# Break-even width of a barrierless intermetallic line

Two trenches have the same width $w$ and the same height $h$. One holds copper between two sidewall barriers. The other is filled from wall to wall with an intermetallic of higher resistivity. Copper has the lower resistivity, the intermetallic has the larger conducting area, and the width decides which advantage prevails. The result derived below is

$$
w<w_*=\frac{2t}{1-\rho_{\mathrm{Cu}}/\rho_i},\qquad \rho_i>\rho_{\mathrm{Cu}},
$$

as the condition for the intermetallic line to have the lower resistance. Here $t$ is the barrier thickness on each sidewall, and $\rho_{\mathrm{Cu}}$ and $\rho_i$ are the resistivities of the two conductors.

At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

1. Both trenches are rectangular, straight and long. Their cross-section is the same at every position $z$ along the line. The width $w$ is measured between the dielectric walls, so it includes any barrier.
2. In the copper trench a barrier of thickness $t>0$ covers each of the two sidewalls. The floor barrier has zero thickness in the main derivation. Copper fills the remaining space.
3. The intermetallic has no barrier and fills the whole trench.
4. The barrier carries no current in the main derivation.
5. The current is steady and each conductor obeys Ohm's law. Each has one effective resistivity, which keeps its value at all widths compared, and $0<\rho_{\mathrm{Cu}}<\rho_i$.

The better line is the one with the lower resistance per unit length, $R'$. Section 6 replaces the zero floor thickness and the insulating barrier by finite values.

## 2. From the electric field to the resistance

**Predict:** does the electric field along the line differ between two materials that lie side by side in one trench?

In a steady state $\nabla\times\mathbf E=0$. Its $y$ component reads

$$
\frac{\partial E_x}{\partial z}-\frac{\partial E_z}{\partial x}=0 .
$$

The cross-section does not change along $z$, so the field of a long line does not depend on $z$, and the first term vanishes. Hence $\partial E_z/\partial x=0$. The $x$ component gives $\partial E_z/\partial y=0$ in the same way. The longitudinal field is therefore the same in all materials of the trench.

The current is the integral of the current density $E_z/\rho$ over the cross-section:

$$
I=E_z\int\frac{dA}{\rho},
\qquad
\frac{1}{R'}=\frac{I}{E_z}=\int\frac{dA}{\rho}.
$$

Materials side by side thus conduct in parallel, each with a weight equal to its area divided by its resistivity.

## 3. The two resistances

**Predict:** how wide is the copper in a trench of width $w$?

There is one barrier on each side, so the copper width is $w-2t$. For $w>2t$ the copper area is $(w-2t)h$, and the barrier contributes nothing to the integral. Hence

$$
R'_{\mathrm{Cu}}=\frac{\rho_{\mathrm{Cu}}}{(w-2t)h}.
$$

The intermetallic occupies the area $wh$, which gives

$$
R'_i=\frac{\rho_i}{wh}.
$$

For $w\le 2t$ the barriers leave no space for copper. The copper trench then carries no current under premise 4, while the intermetallic line has a finite resistance. The intermetallic therefore wins for all $0<w\le2t$.

## 4. Solving the inequality

Take $w>2t$. The intermetallic wins when $R'_i<R'_{\mathrm{Cu}}$:

$$
\frac{\rho_i}{wh}<\frac{\rho_{\mathrm{Cu}}}{(w-2t)h}.
$$

**Predict:** does the trench height affect the break-even width?

Multiply both sides by $w(w-2t)h$. This factor is positive, so the direction of the inequality stays the same and the height cancels:

$$
\rho_i(w-2t)<\rho_{\mathrm{Cu}}w .
$$

Collect the terms in $w$ on the left:

$$
(\rho_i-\rho_{\mathrm{Cu}})w<2t\rho_i .
$$

**Predict:** which premise permits the next division without a reversal of the inequality?

It is $\rho_i>\rho_{\mathrm{Cu}}$, which makes the bracket positive. Division gives

$$
w<\frac{2t\rho_i}{\rho_i-\rho_{\mathrm{Cu}}}
=\frac{2t}{1-\rho_{\mathrm{Cu}}/\rho_i}=w_* .
$$

Each step can be reversed, so the condition is both necessary and sufficient for $w>2t$.

The range $0<w\le2t$ remains to be joined to this one. Define

$$
r=\frac{\rho_{\mathrm{Cu}}}{\rho_i},\qquad 0<r<1 .
$$

Then $0<1-r<1$, and so $w_*=2t/(1-r)>2t$. The range $0<w\le2t$, where the intermetallic wins, lies below $w_*$. The condition $w<w_*$ therefore covers all positive widths.

If instead $\rho_i\le\rho_{\mathrm{Cu}}$, then $\rho_i(w-2t)<\rho_{\mathrm{Cu}}w$ holds at every $w>2t$, because $w-2t<w$. In that case the intermetallic wins at every width and there is no finite break-even point.

## 5. What the formula says

### An area fraction equals a resistivity ratio

The fraction of the trench filled with copper is $f=1-2t/w$.

**Predict:** what is $f$ at break-even?

Insert $w_*=2t/(1-r)$:

$$
f(w_*)=1-(1-r)=r .
$$

At break-even the copper fraction equals the resistivity ratio. The copper has lost as large a factor in area as it gains in resistivity.

### How the advantage changes with width

For $w>2t$ the ratio of the two resistances is

$$
Q(w)=\frac{R'_i}{R'_{\mathrm{Cu}}}=\frac{1}{r}\left(1-\frac{2t}{w}\right),
\qquad
\frac{dQ}{dw}=\frac{2t}{r w^2}>0 .
$$

The ratio rises with width and passes through 1 once, at $w_*$. For $w\to\infty$ it tends to $1/r=\rho_i/\rho_{\mathrm{Cu}}$, the ratio of the resistivities.

### Two limits

For $r\to0$ the break-even width tends to $2t$: a very resistive intermetallic wins when almost no copper is left. For $r\to1$ from below, $w_*$ grows without bound, because the area gain then has almost no resistivity penalty to offset.

### Sensitivity to the intermetallic's resistivity

**Predict:** if $\rho_i$ falls by a small fraction, does $w_*$ rise or fall?

Hold $t$ and $\rho_{\mathrm{Cu}}$ fixed and differentiate the logarithm of $w_*=2t\rho_i/(\rho_i-\rho_{\mathrm{Cu}})$:

$$
\frac{\rho_i}{w_*}\frac{\partial w_*}{\partial\rho_i}
=1-\frac{\rho_i}{\rho_i-\rho_{\mathrm{Cu}}}
=-\frac{r}{1-r}.
$$

The sign is negative, so a lower $\rho_i$ raises $w_*$ and widens the range in which the intermetallic wins. The magnitude grows as $r$ approaches 1.

### The largest resistivity that still wins

At a fixed width $w>2t$, the inequality $\rho_i(w-2t)<\rho_{\mathrm{Cu}}w$ can be solved for $\rho_i$:

$$
\rho_i<\rho_{\max}(w)=\frac{\rho_{\mathrm{Cu}}}{1-2t/w}.
$$

This form compares the lines at one width, so it requires the resistivities at that width alone.

## 6. A floor barrier and a conducting barrier

Now let the barrier have a floor thickness $b$, with $0\le b<h$, and a finite resistivity $\rho_b>\rho_i$. Define

$$
p=\frac{b}{h},\qquad q=\frac{\rho_{\mathrm{Cu}}}{\rho_b},\qquad 0<q<r<1 .
$$

**Predict:** which two terms make up the conductance of the copper trench?

For $w>2t$ the copper area is $A_c=(w-2t)(h-b)$ and the barrier area is $wh-A_c$. The parallel rule of Section 2 gives

$$
\frac{1}{R'_{\mathrm{Cu}}}=\frac{A_c}{\rho_{\mathrm{Cu}}}+\frac{wh-A_c}{\rho_b}.
$$

The intermetallic wins when $wh/\rho_i$ exceeds this sum. Multiply by $\rho_{\mathrm{Cu}}/(wh)$ and write $F=A_c/(wh)=(1-2t/w)(1-p)$:

$$
r>F+q(1-F)
\quad\Longleftrightarrow\quad
F(1-q)<r-q .
$$

Division by the positive factor $(1-p)(1-q)$ yields

$$
1-\frac{2t}{w}<S,\qquad S=\frac{r-q}{(1-p)(1-q)} .
$$

For $S<1$ this is equivalent to

$$
w<w_{\mathrm{full}}=\frac{2t}{1-S}.
$$

For $S\ge1$ the inequality holds at every $w>2t$, so the intermetallic wins at all of these widths. For $w\le2t$ the copper trench contains barrier material alone, and the intermetallic wins because $\rho_i<\rho_b$.

**Predict:** in which direction does each correction move the break-even width?

A thicker floor barrier increases $p$ and thereby $S$, so it raises $w_{\mathrm{full}}$. For the conduction of the barrier, differentiate at fixed $p$ and $r$:

$$
\frac{\partial S}{\partial q}=-\frac{1-r}{(1-p)(1-q)^2}<0 .
$$

A more conductive barrier therefore lowers $w_{\mathrm{full}}$. The two corrections act in opposite directions. In the joint limit $p\to0$, $q\to0$, $S$ tends to $r$ and $w_{\mathrm{full}}$ returns to $w_*$. This limit gives the terms "tall trench" and "insulating-like barrier" their meaning: $b/h\to0$ and $\rho_{\mathrm{Cu}}/\rho_b\to0$.

## 7. Numerical illustration: a CuAl₂-type line against copper with a TaN-type barrier

The example is a model of two metal lines. The barrier thickness is $t=2$ nm on each sidewall and the trench height is $h=80$ nm. The effective resistivities are assumed: $\rho_{\mathrm{Cu}}=50$ Ω nm for the copper line and $\rho_i=80$ Ω nm for the intermetallic line, where 10 Ω nm equal 1 μΩ cm. The widths obtained below belong to this model.

**Predict:** estimate $w_*$ from $2t$ and $r$ before reading the result.

The resistivity ratio is $r=0.625$, and the barriers take up $2t=4$ nm. Hence

$$
w_*=\frac{2t}{1-r}=10.7\ \text{nm}.
$$

The formulas of Section 3 give the resistances per unit length at a narrower width, at break-even and at a larger width:

| Trench width (nm) | Intermetallic $R'_i$ (Ω/nm) | Copper $R'_{\mathrm{Cu}}$ (Ω/nm) | Lower resistance |
|---|---|---|---|
| 8 | 0.125 | 0.156 | intermetallic |
| 10.7 | 0.0938 | 0.0938 | equal |
| 14 | 0.0714 | 0.0625 | copper |

For the intermetallic to win at the width of 14 nm as well, its resistivity would have to lie below $\rho_{\max}=70$ Ω nm. The sensitivity factor is $r/(1-r)=1.67$. To first order, a reduction of $\rho_i$ by 1 percent thus raises $w_*$ by 1.67 percent.

The resistance per unit length $R'$ of both lines is plotted against the trench width, with $t=2$ nm, $h=80$ nm, $\rho_{\mathrm{Cu}}=50$ Ω nm and $\rho_i=80$ Ω nm held fixed. As the trench narrows, the copper curve rises more steeply than the intermetallic curve and crosses it at $w_*=10.7$ nm. The intermetallic has the lower resistance to the left of the crossing, and copper has the lower resistance to the right.

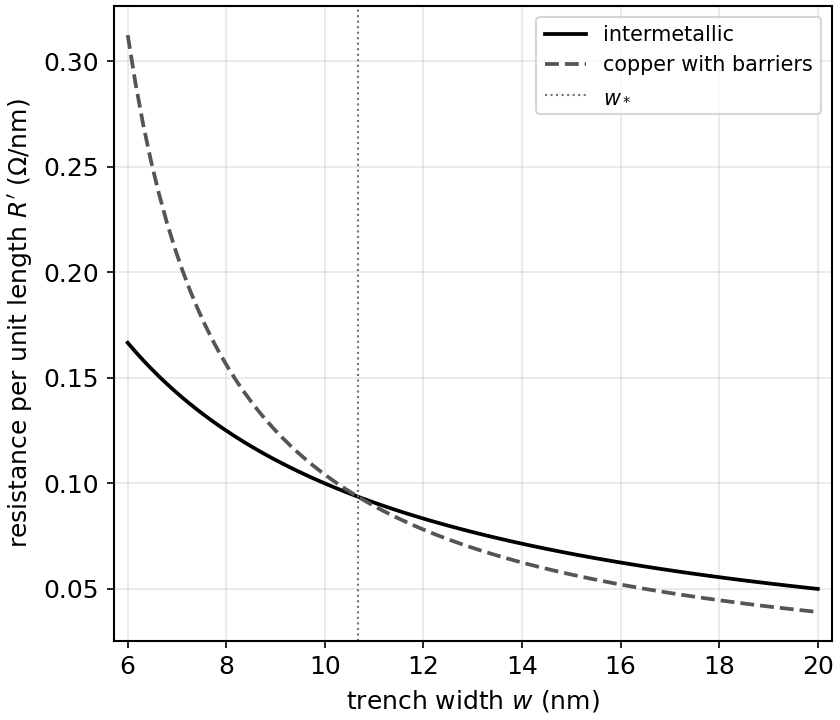

To check the two idealised premises, let the floor barrier be $b=2$ nm thick and let the barrier have an assumed resistivity of 2000 Ω nm. Section 6 then gives:

| Barrier model | Break-even width (nm) |
|---|---|
| no floor barrier, insulating sidewalls | 10.7 |
| floor barrier, insulating | 11.1 |
| no floor barrier, conducting sidewalls | 10.4 |
| floor barrier, conducting | 10.8 |

The floor barrier raises the break-even width and the conduction of the barrier lowers it. Together they shift it upward by 1.67 percent. With the idealised barrier of the main derivation, the barrierless intermetallic line of this model has the lower resistance at all trench widths below 10.7 nm.